# Teubner–Strey prepeak: the truncation at $k^4$ and its first correction

## Statement

Let $\psi(\mathbf r)$ be a composition field of zero mean with Gaussian fluctuations in a homogeneous, isotropic liquid of volume $V$. With $\psi_{\mathbf k}=\int\psi\,e^{-i\mathbf k\cdot\mathbf r}d^3r$ and $u=k^2$, the free energy is $F/k_BT=\frac{1}{2}\sum_{\mathbf k}\Gamma(u)|\psi_{\mathbf k}|^2/V$. Equipartition gives the structure factor $S(k)=\langle|\psi_{\mathbf k}|^2\rangle/V=1/\Gamma$, whose inverse Fourier transform is the correlation function $G(r)$.

**Teubner–Strey (TS) form.** The Landau functional

$$\frac{F}{k_BT}=\frac12\int\left[a_2\psi^2+c_1(\nabla\psi)^2+c_2(\nabla^2\psi)^2\right]d^3r$$

has $\Gamma=a_2+c_1k^2+c_2k^4$. For $c_2>0$ and $c_1^2<4a_2c_2$,

$$G(r)=\frac{e^{-r/\xi_{\rm TS}}\sin(2\pi r/d_{\rm TS})}{2\pi r\sqrt{4a_2c_2-c_1^2}},\tag{1}$$

$$\left(\frac{2\pi}{d_{\rm TS}}\right)^2=\frac12\sqrt{\frac{a_2}{c_2}}-\frac{c_1}{4c_2},\qquad \xi_{\rm TS}^{-2}=\frac12\sqrt{\frac{a_2}{c_2}}+\frac{c_1}{4c_2}.\tag{2}$$

$S$ has a peak at nonzero wavenumber if and only if $c_1<0$, and it lies at $k_0^2=-c_1/(2c_2)$.

**The assumption.** The functional stops at $k^4$, so that $\Gamma$ is a parabola in $u$. To drop this assumption, let $\Gamma$ be analytic near a minimum at $u=k_0^2>0$, with positive value and curvature there:

$$\Gamma=g\left(s^2+y^2+\alpha y^3+\beta y^4+\dots\right),\qquad y=\frac{k^2}{k_0^2}-1,\qquad g,s>0.\tag{3}$$

The first two terms form a TS kernel with

$$a_2=g(1+s^2),\qquad c_1=-\frac{2}{k_0^2}\,g,\qquad c_2=g/k_0^4.\tag{4}$$

By convention, $d_{\rm TS}$ and $\xi_{\rm TS}$ below belong to this kernel, which reproduces the position, height and curvature of the peak. The parameter $s$ is the half width at half maximum of its peak in the variable $y$.

**First correction.** Suppose that the poles that produce the peak are the singularities of $S$ nearest to the real $k$ axis. Then $G\propto e^{-r/\xi}\sin(2\pi r/d-\varphi)/r$ at large $r$, and for $s\to0$ with the higher coefficients in (3) held fixed,

$$\varphi=\alpha s+O(s^3),\qquad \frac{d}{d_{\rm TS}}=1-\frac{\alpha}{4}s^2+O(s^4),$$

$$\frac{\xi}{\xi_{\rm TS}}=1+\left(\frac{\alpha}{4}+\frac{5\alpha^2}{8}-\frac{\beta}{2}\right)s^2+O(s^4).\tag{5}$$

A phase shift appears at first order in the width, and the two lengths change at second order.

**Size.** In the model of alkylimidazolium tetrafluoroborates defined below, with assumed parameters, $d$ exceeds $d_{\rm TS}$ by 36% for a butyl tail and by 5.8% for a decyl tail. The length $\xi$ falls short of $\xi_{\rm TS}$ by 11% and 2.6%, respectively.

## Where the assumption enters

After the angular integration,

$$G(r)=\frac{1}{4\pi^2 i\,r}\int_{-\infty}^{\infty}\frac{k\,e^{ikr}}{\Gamma(k^2)}\,dk .$$

Let $u_p=k_p^2$ be a simple zero of $\Gamma$, with $k_p=q+i\kappa$ and $q,\kappa>0$. The upper half plane contains the poles $k_p$ and $-k_p^*$. The residue at $k_p$ is $e^{ik_pr}/[2\Gamma'(u_p)]$, where the prime denotes $d/du$, and the other residue is its complex conjugate. Writing $\Gamma'(u_p)=i|\Gamma'(u_p)|e^{i\varphi}$, the pair contributes

$$G(r)=\frac{e^{-\kappa r}\sin(qr-\varphi)}{2\pi r\,|\Gamma'(u_p)|},\qquad d=\frac{2\pi}{q},\qquad \xi=\frac1\kappa.\tag{6}$$

Up to here the truncation has not been used. It enters in three places.

1. A parabola has two zeros, $u_p$ and $u_p^*$, so (6) is the whole of $G$.
2. Its zeros satisfy $|u_p|=q^2+\kappa^2=\sqrt{a_2/c_2}$ and $\operatorname{Re}u_p=q^2-\kappa^2=-c_1/(2c_2)$. Half the sum and half the difference of these relations give (2).
3. Its slope $\Gamma'(u_p)=i\sqrt{4a_2c_2-c_1^2}$ is imaginary, so $\varphi=0$, which gives (1).

The vertex of the parabola lies at $u=-c_1/(2c_2)$, which is positive if and only if $c_1<0$; this proves the peak condition. Inserting (4) into (2) gives

$$d_{\rm TS}=\frac{2\pi}{k_0P},\qquad \xi_{\rm TS}=\frac{2}{k_0s}\,P,\qquad P=\sqrt{\frac{\sqrt{1+s^2}+1}{2}}.\tag{7}$$

## Proof of the correction

The zero of (3) near $y=is$ solves $y\sqrt{1+\alpha y+\beta y^2+\dots}=is$. By the inverse function theorem it is a power series in $is$ with real coefficients, so its real part is even in $s$ and its imaginary part is odd. Substitute $y_p=is+As^2+iBs^3+\dots$ into (3). The terms in $s^3$ and $s^4$ vanish when

$$A=\frac{\alpha}{2},\qquad B=\frac{A^2-3\alpha A+\beta}{2},$$

so that $B=\beta/2-5\alpha^2/8$. Expanding $k_p=k_0\sqrt{1+y_p}$ and separating real and imaginary parts,

$$\frac{q}{k_0}=1+\left(\frac18+\frac{\alpha}{4}\right)s^2+O(s^4),$$

$$\frac{\kappa}{k_0}=\frac s2\left[1+\left(\frac\beta2-\frac{5\alpha^2}{8}-\frac\alpha4-\frac18\right)s^2+O(s^4)\right].\tag{8}$$

The TS values follow on setting $\alpha=\beta=0$, and division gives the two ratios in (5). The slope at the zero is

$$\Gamma'(u_p)=\frac{g}{k_0^2}\left(2y_p+3\alpha y_p^2+\dots\right)=\frac{2igs}{k_0^2}\left[1+i\alpha s+O(s^2)\right].$$

The bracket is again a series in $is$ with real coefficients, so its argument is odd in $s$ and $\varphi=\alpha s+O(s^3)$. This completes the proof of (5).

## A model chain-length series

Represent each ion pair by two sites: a polar site for the imidazolium ring together with its $\mathrm{BF_4^-}$ anion, and an apolar site for the tail of $n$ carbon atoms. With site densities $\rho_{\rm p}$ and $\rho_{\rm a}$ and mean pair density $\rho$, define $\psi=(\rho_{\rm p}-\rho_{\rm a})/\sqrt{2\rho}$.

Assume that the vector between the sites has the distribution $e^{-R/\ell}/(4\pi\ell^2R)$. Its Fourier transform is $f=1/(1+k^2\ell^2)$, and noninteracting pairs have $S_0=1-f$. Assume further an interaction energy $-\tfrac12\chi k_BT\int[\psi^2-\sigma^2(\nabla\psi)^2]\,d^3r$, which favours like neighbours with strength $\chi$ and range $\sigma$. The model is symmetric under exchange of the sites, so $\psi$ decouples from the total density at Gaussian order. In the random phase approximation, which adds the interaction kernel to $1/S_0$,

$$\Gamma=1+\frac{1}{k^2\ell^2}-\chi\left(1-\sigma^2k^2\right).\tag{9}$$

The bond between the sites supplies the term in $1/k^2$, which breaks the parabolic form. Completing the square,

$$\Gamma=g\left(s^2+\frac{y^2}{1+y}\right),\qquad k_0^2=\frac{1}{\sqrt\chi\,\sigma\ell},\qquad g=\frac{\sqrt\chi\,\sigma}{\ell},\qquad s^2=2-\frac{\chi-1}{g}.\tag{10}$$

Hence $\alpha=-1$ and $\beta=1$, and (5) becomes, to leading order,

$$\varphi\simeq-s,\qquad \frac{d}{d_{\rm TS}}-1\simeq\frac{s^2}{4},\qquad \frac{\xi}{\xi_{\rm TS}}-1\simeq-\frac{s^2}{8}.\tag{11}$$

Keeping the cubic term of (3) without the quartic one would give $+3s^2/8$ in the last relation, which has the opposite sign.

The poles of this model also follow in closed form. With $z=1+y$, the zeros of (10) obey $z^2-(2-s^2)z+1=0$. For $0<s<2$ they are $z=e^{\pm i\theta}$ with $\sin(\theta/2)=s/2$, and $S$ has no other singularities. Then $k_p=k_0e^{i\theta/2}$ and $\Gamma'(u_p)=2i(g/k_0^2)\,e^{-i\theta}\sin\theta$, so that

$$d=\frac{2\pi}{k_0\sqrt{1-s^2/4}},\qquad \xi=\frac{2}{k_0s},\qquad \varphi=-2\arcsin\frac s2.\tag{12}$$

## Size of the correction

Take $\ell=n\ell_1$, with the assumed values $\ell_1$ = 0.05 nm, $\sigma$ = 0.2 nm and $\chi$ = 2 for the whole series. All numbers below are properties of this model, not of the real salts. By (10), $s^2$ falls linearly with $n$ and vanishes at $n$ = 11.3, below which the homogeneous liquid is stable. Equations (7), (10) and (12) give:

| $n$ | $s$ | $2\pi/k_0$ (nm) | $d_{\rm TS}$ (nm) | $d$ (nm) | $\xi_{\rm TS}$ (nm) | $\xi$ (nm) |
|---|---|---|---|---|---|---|
| 4 | 1.14 | 1.49 | 1.33 | 1.82 | 0.469 | 0.418 |
| 6 | 0.969 | 1.83 | 1.67 | 2.09 | 0.657 | 0.601 |
| 8 | 0.765 | 2.11 | 1.99 | 2.29 | 0.934 | 0.879 |
| 10 | 0.482 | 2.36 | 2.30 | 2.43 | 1.60 | 1.56 |

The closed-form corrections follow, with the leading terms (11) in parentheses:

| $n$ | $d/d_{\rm TS}-1$ (%) | $\xi/\xi_{\rm TS}-1$ (%) | $\varphi$ (rad) |
|---|---|---|---|
| 4 | 36.3 (32.3) | -10.8 (-16.2) | -1.21 (-1.14) |
| 6 | 25.0 (23.5) | -8.6 (-11.7) | -1.01 (-0.97) |
| 8 | 15.0 (14.6) | -5.9 (-7.3) | -0.79 (-0.77) |
| 10 | 5.8 (5.8) | -2.6 (-2.9) | -0.49 (-0.48) |

Both length corrections shrink as the tail lengthens and the peak sharpens. In each row the relative correction to $d$ is larger in magnitude than that to $\xi$. Because it depends on $n$, it changes the trend along the series: from $n$ = 4 to $n$ = 10 the period grows on average by 0.10 nm per carbon atom, whereas $d_{\rm TS}$ grows by 0.16 nm.

The half width $s$ alone fixes both relative corrections in this model, and the figure plots them against $s$, from (7) and (12), together with the leading terms (11). The assumed parameters only set where each tail falls, marked for decyl at $s$ = 0.482 and for butyl at $s$ = 1.14. The leading terms follow the closed forms closely for the decyl tail, whereas for the broad butyl peak they underestimate the lengthening of $d$ and overestimate the shortening of $\xi$.

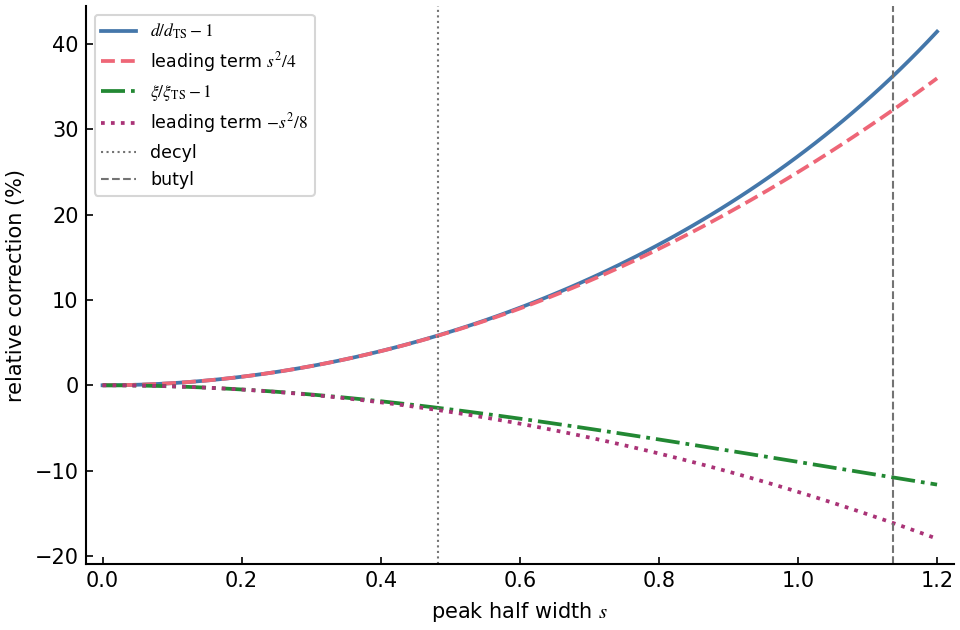

The correction also reverses the offset of the period from the spacing $2\pi/k_0$ read from the peak position. Since $P>1$, (7) gives $d_{\rm TS}<2\pi/k_0$, while (12) gives $d>2\pi/k_0$. By (8), this reversal occurs at sufficiently small $s$ for any kernel (3) with $\alpha<-1/2$.